The closed-shell block of the ROHF matrix, $R_{cc}=AF^{\alpha}+(1-A)F^{\beta}$, with $F^{\alpha}$ and $F^{\beta}$ the Fock matrices of the two spins, can be chosen without affecting the total energy. We therefore set $A$ by the ion that the orbital energy $\varepsilon$ is to describe. For triplet CH$_2$ (ROHF/cc-pVDZ), $A=0$ makes $-\varepsilon$ the ionization energy to the quartet. For the doublet, the required $A$ is where each sloping line in Fig. 1a meets its dashed level. The $2a_1$ line rises about three times as steeply as the $1b_2$ line, yet both crossings share one abscissa: exchange with the open shell sets both the slope and the quartet–doublet splitting. A single setting thus serves all closed orbitals, including the $1a_1$ core (Fig. 1b).

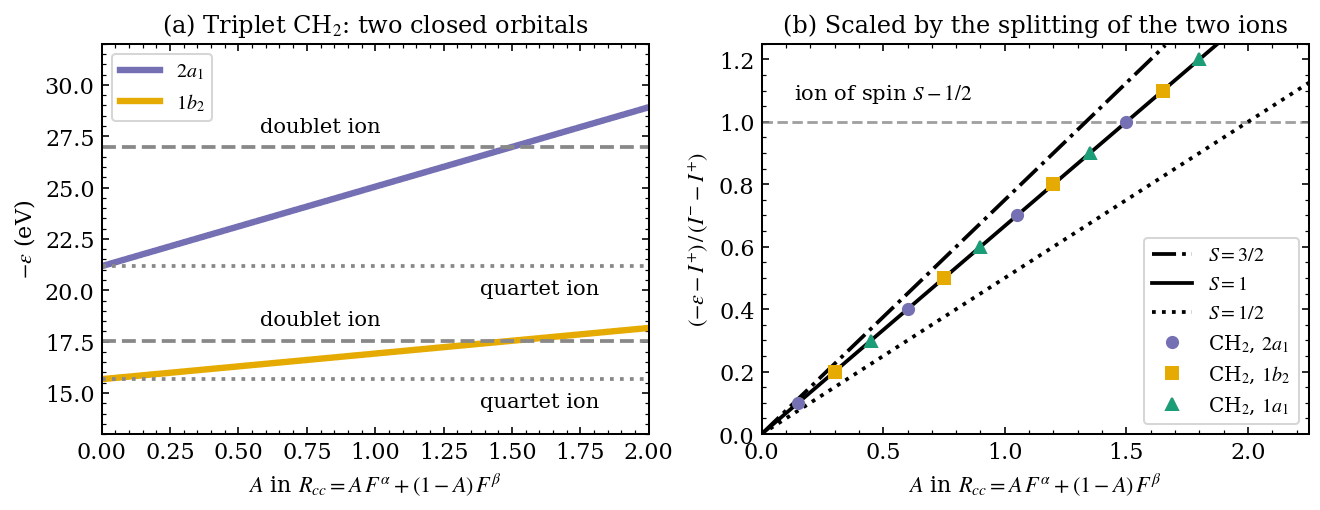

**Figure 1.** Choice of $A$ for closed-shell ionization. (a) $-\varepsilon$ for two orbitals of triplet CH$_2$, with frozen-orbital ionization energies to the quartet (dotted) and doublet (dashed). (b) The same energies, with $1a_1$ added, measured from the ion of spin $S+\tfrac12$ ($I^{+}$) in units of its separation from the ion of spin $S-\tfrac12$ ($I^{-}$). Black lines: general result for parent spin $S$.

The setting must, however, follow the parent spin. Removing an $\alpha$ electron from a closed orbital yields the low-spin ion with weight $2S/(2S+1)$, the slope in Fig. 1b; the appropriate $A$ is read where the line for $S$ reaches unity. Retaining the triplet value for a doublet parent would leave $-\varepsilon$ a quarter of the splitting too low. Using $F^{\alpha}$ alone ($A=1$) in CH$_2$ places $2a_1$ about 1.9 eV below its doublet level, but $1b_2$ only about 0.6 eV below. These settings include neither orbital relaxation nor correlation. For the $2a_1$ doublet, mixing with the $3a_1$ hole adds a further 0.67 eV that no choice of $A$ based on this rule supplies.